\section*{Accidental multiple-cell clusters in an accelerated readout}

Consider a readout of an irradiated memory that lists the upset cells without the times at which they changed. Two cells upset by different particles can lie close together and then be grouped as one multiple-cell event. We derive the expected number of such accidental pairs, their variance, and bounds on the number of clusters they form. At each prompt, write down your answer before reading on.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The memory has $M\ge 4$ cells. Two different cells are \emph{neighbours} if one lies in the cluster window of the other. This relation is symmetric, and every cell has $k$ neighbours, with $1\le k\le M-1$.
\item A readout contains a fixed number $n$ of distinct upset cells, with $2\le n\le M$. Each comes from a separate single-bit event.
\item All $\binom{M}{n}$ sets of $n$ cells are equally likely to be the upset set.
\end{enumerate}

A \emph{link} is an unordered pair of neighbouring cells. An \emph{accidental pair} is a link whose two cells are both upset, and $X$ is the number of accidental pairs in the readout. A \emph{cluster} is a set of two or more upset cells that is connected through accidental pairs and cannot be enlarged in this way. The number of clusters is $C$, and $\mathrm{E}$ denotes the average over upset sets.

A window that reaches two rows and two columns to each side of its central cell is a square five cells wide, so the central cell has $k=24$ neighbours. With this window, premise 1 holds for a rectangular array of at least five rows and five columns whose opposite edges are joined.

\subsection*{Step 1: Count the links}

\textbf{Predict.} Each of the $M$ cells lists its $k$ neighbours. How many different links appear in these lists?

The lists have $Mk$ entries. By symmetry, the link between cells $a$ and $b$ appears twice, once in the list of $a$ and once in that of $b$. The number of links is therefore
\begin{equation}
L=\frac{Mk}{2}.
\label{eq:links}
\end{equation}

\subsection*{Step 2: Find the probability that given cells are upset}

\textbf{Predict.} One given cell is upset with probability $n/M$. Are two given cells both upset with probability $(n/M)^2$?

Fix $j\le n$ cells. An upset set that contains them is completed by choosing $n-j$ cells from the remaining $M-j$. By premise 3, the probability that all $j$ are upset is the ratio of the two counts:
\begin{equation}
p_j=\frac{\binom{M-j}{n-j}}{\binom{M}{n}}
=\frac{n(n-1)\cdots(n-j+1)}{M(M-1)\cdots(M-j+1)}.
\label{eq:pj}
\end{equation}
For $n<j\le M$ the probability is zero, and the last expression vanishes too, so it covers that case. In particular,
\begin{equation}
p_2=\frac{n}{M}\,\frac{n-1}{M-1}.
\label{eq:p2}
\end{equation}
This is less than $(n/M)^2$ when $n<M$: once the first cell is upset, $n-1$ upsets remain for $M-1$ cells.

\subsection*{Step 3: Add the contributions of the links}

\textbf{Predict.} Links share cells, and they all draw on the same $n$ upsets. Does this dependence prevent us from adding their probabilities to obtain the mean of $X$?

Give each link $e$ an indicator $I_e$, equal to 1 if both its cells are upset and to 0 otherwise. Then $X=\sum_e I_e$ and $\mathrm{E}[I_e]=p_2$. Expectation is linear for any finite sum of random variables with finite means, dependent or not, so
\begin{equation}
\mathrm{E}[X]=\sum_e \mathrm{E}[I_e]=Lp_2
=\frac{Mk}{2}\,\frac{n(n-1)}{M(M-1)}.
\label{eq:sum}
\end{equation}
Cancelling $M$ gives the expected number of accidental pairs under premises 1 to 3:
\begin{equation}
\boxed{\mu\equiv\mathrm{E}[X]=\frac{n(n-1)k}{2(M-1)}}
\label{eq:mean}
\end{equation}
For $n=2$ this is $k/(M-1)$, the probability that the second upset occupies a neighbour of the first. For $k=M-1$ it is $n(n-1)/2$, because every pair of upsets is then a link.

\textbf{Predict.} What changes if the edges of the array are left open, so that border cells have fewer neighbours?

The relation $\mathrm{E}[X]=Lp_2$ requires the total number of links, however they are distributed. Equation~\eqref{eq:mean} therefore holds with $k$ replaced by the mean number of neighbours, $\bar k=2L/M$. Along a line of $A\ge 2$ cells, the number of ordered pairs of positions at most two apart, coincident positions included, is $w(A)=A+2(A-1)+2(A-2)$. For $A$ rows and $B$ columns, multiply the two counts, remove the $AB$ pairings of a cell with itself, and divide by $M=AB$:
\begin{equation}
\bar k=\frac{w(A)\,w(B)}{AB}-1.
\label{eq:open}
\end{equation}
Steps 4 to 6 again use premise 1, with the same $k$ for every cell.

\subsection*{Step 4: Find the variance}

\textbf{Predict.} The square $X^2=\sum_e\sum_f I_eI_f$ contains products of two indicators. How many cells must be upset for such a product to equal 1?

If $f=e$, two cells must be upset. If $f$ shares one cell with $e$, three must be, and there are $k-1$ such links at each end of $e$. The remaining $L-1-2(k-1)=L-2k+1$ links are disjoint from $e$ and require four upset cells. Hence
\begin{equation}
\mathrm{E}[X^2]=L\left[p_2+2(k-1)p_3+(L-2k+1)p_4\right].
\label{eq:second}
\end{equation}
Subtract $\mu^2$, insert Eq.~\eqref{eq:pj}, and take out the factor $\mu=Lp_2$. The variance is $V=\mu\,Q(n)$, where
\begin{equation}
\begin{split}
Q(n)={}&1+2(k-1)\frac{n-2}{M-2}\\
&+(L-2k+1)\frac{(n-2)(n-3)}{(M-2)(M-3)}
-\frac{n(n-1)k}{2(M-1)}.
\end{split}
\label{eq:Q}
\end{equation}

\textbf{Predict.} The polynomial $Q$ has degree at most two in $n$. For which two values of $n$ can $X$ not fluctuate?

For $n=M$ every link is an accidental pair, so $X=L$. For $n=M-1$ the single intact cell removes $k$ links wherever it lies, so $X=L-k$. In both cases $V=0$ and $\mu>0$, which makes $Q$ a constant multiple of $(M-n)(M-n-1)$.

The constant follows from $n=2$. There $X$ is 0 or 1, so $V=\mu(1-\mu)$ and $Q(2)=1-k/(M-1)$. Therefore
\begin{equation}
V=\mu\left(1-\frac{k}{M-1}\right)
\frac{(M-n)(M-n-1)}{(M-2)(M-3)}.
\label{eq:var}
\end{equation}
Both factors after $\mu$ lie between 0 and 1, so the standard deviation of $X$ is at most $\sqrt{\mu}$.

Cantelli's inequality, which holds for any random variable with finite variance, now bounds the probability of a count of at least $x$, for $x>\mu$:
\begin{equation}
P(X\ge x)\le\frac{V}{V+(x-\mu)^2}.
\label{eq:tail}
\end{equation}

\subsection*{Step 5: Pass from pairs to clusters}

\textbf{Predict.} Three upset cells are all neighbours of one another. What do they contribute to $X$, and what to $C$?

They contribute three pairs but one cluster. To bound the difference in general, call two accidental pairs that share a cell an \emph{overlap}, and let $T$ be the number of overlaps.

Take a cluster with $s$ pairs and $t$ overlaps. Because it is connected, its pairs can be listed so that each one after the first shares a cell with an earlier one. This exhibits $s-1$ different overlaps, so $t\ge s-1$. Together with $s\ge1$, this gives $s-t\le 1\le s$. Every pair and every overlap belongs to one cluster, so summing over clusters yields
\begin{equation}
X-T\le C\le X.
\label{eq:sandwich}
\end{equation}

Each link shares a cell with $2(k-1)$ others. Halving to avoid double counting leaves $L(k-1)$ possible overlaps, each of which requires three upset cells. Thus
\begin{equation}
\mathrm{E}[T]=L(k-1)p_3=\mu\delta,
\qquad
\delta=\frac{(k-1)(n-2)}{M-2}.
\label{eq:delta}
\end{equation}
Averaging Eq.~\eqref{eq:sandwich} gives
\begin{equation}
\mu(1-\delta)\le\mathrm{E}[C]\le\mu.
\label{eq:clusters}
\end{equation}
The pair formula therefore exceeds the expected number of accidental clusters by at most $\mu\delta$.

\subsection*{Step 6: Divide the exposure among readouts}

Let a test collect $N\le M$ upsets in $r$ readouts, each with $n=N/r$ upsets and each obeying the premises. The memory is restored after every readout, and pairs are counted within each readout separately.

\textbf{Predict.} At fixed $N$, does the expected total of accidental pairs fall roughly as $1/r$ or as $1/r^2$?

Adding Eq.~\eqref{eq:mean} over the readouts gives
\begin{equation}
\mu_{\mathrm{tot}}=r\,\frac{n(n-1)k}{2(M-1)}
=\frac{N(N-r)k}{2r(M-1)}.
\label{eq:total}
\end{equation}
Relative to a single readout, the total is multiplied by $(N-r)/[r(N-1)]$, which approaches $1/r$ when $N\gg r$.

The expected number of accidental pairs per upset is $\mu_{\mathrm{tot}}/N=(n-1)k/[2(M-1)]$. It stays at or below a chosen tolerance $\varepsilon$ when
\begin{equation}
n\le 1+\frac{2\varepsilon(M-1)}{k}.
\label{eq:limit}
\end{equation}

\subsection*{Numerical illustration: an FPGA memory with a 24-cell neighbourhood}

Model the configuration memory of a field-programmable gate array (FPGA) as an assumed array of 4096 rows and 4096 columns with opposite edges joined. It has $M=1.68 \times 10^{7}$ cells, and the window gives $k=24$. The results below belong to this model. Suppose that one readout contains $n=6000$ upsets, and take a made-up reading of 60 neighbour pairs among them.

\textbf{Predict.} The upset cells make up 0.0358\,\% of the memory. Do you expect fewer than one accidental pair, or tens of them?

Equations~\eqref{eq:mean} and \eqref{eq:var} give
\begin{equation}
\mu=25.74,\qquad \sqrt{V}=5.07.
\label{eq:numbers}
\end{equation}
There are tens of pairs on average, because each of the 1.80 × 10⁷ pairs of upsets has a chance of being a link. With open edges, Eq.~\eqref{eq:open} would give $\bar k=23.985$ and a mean of 25.73 pairs.

For the joined array, $\delta$ is 0.822\,\%, so Eq.~\eqref{eq:clusters} places the expected number of accidental clusters between 25.53 and 25.74. The reading exceeds the accidental mean by 34.3 pairs. By Eq.~\eqref{eq:tail}, uniformly placed single-bit upsets produce 60 or more pairs with a probability of at most 2.15\,\%.

The mean number of pairs $\mu$ is compared in the figure with the lower bound $\mu(1-\delta)$ on the expected number of clusters and with the standard deviation $\sqrt{V}$, as $n$ varies in the joined array with $M=1.68 \times 10^{7}$ and $k=24$. The mean grows nearly as $n^2$ and the standard deviation nearly as $n$, so the mean is the larger of the two above $n\approx1200$, where about one pair is expected. The expected number of clusters lies between $\mu(1-\delta)$ and $\mu$, which almost coincide for our readout and separate only at much larger counts: $\delta$ reaches $1/10$ at $n\approx7.3 \times 10^{4}$.

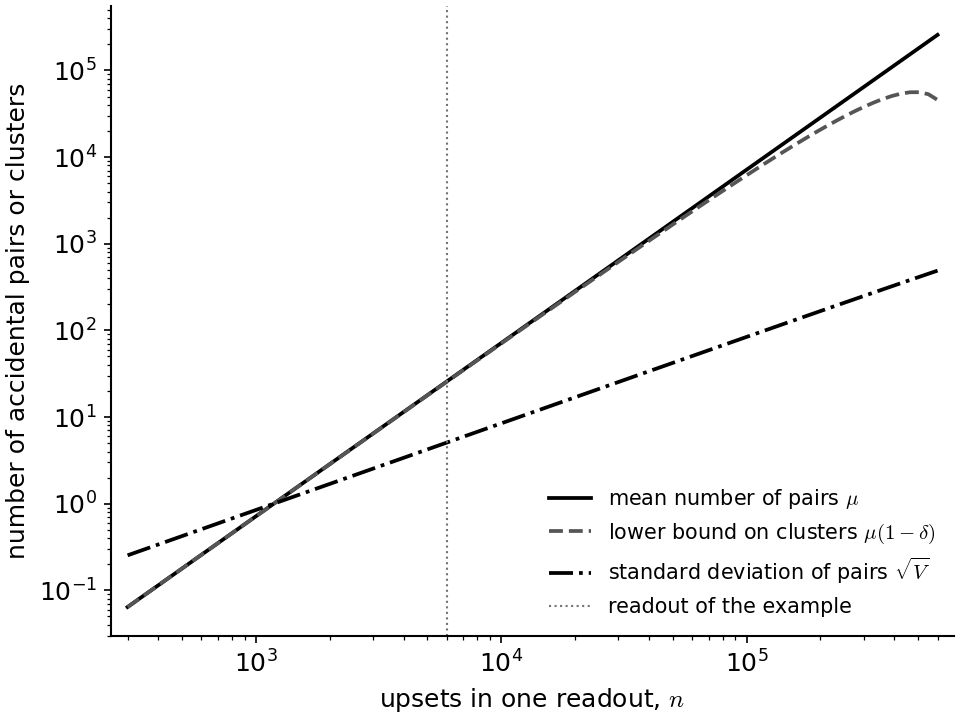

\textbf{Predict.} How many equal readouts are needed to collect the same 6000 upsets with a tolerance of $\varepsilon=0.001$ accidental pairs per upset?

Equation~\eqref{eq:limit} allows at most 1399 upsets per readout. The smallest sufficient number of readouts is 5, with 1200 upsets each. By Eq.~\eqref{eq:total}, this schedule lowers the expected number of accidental pairs in the whole test from 25.74 to 5.15.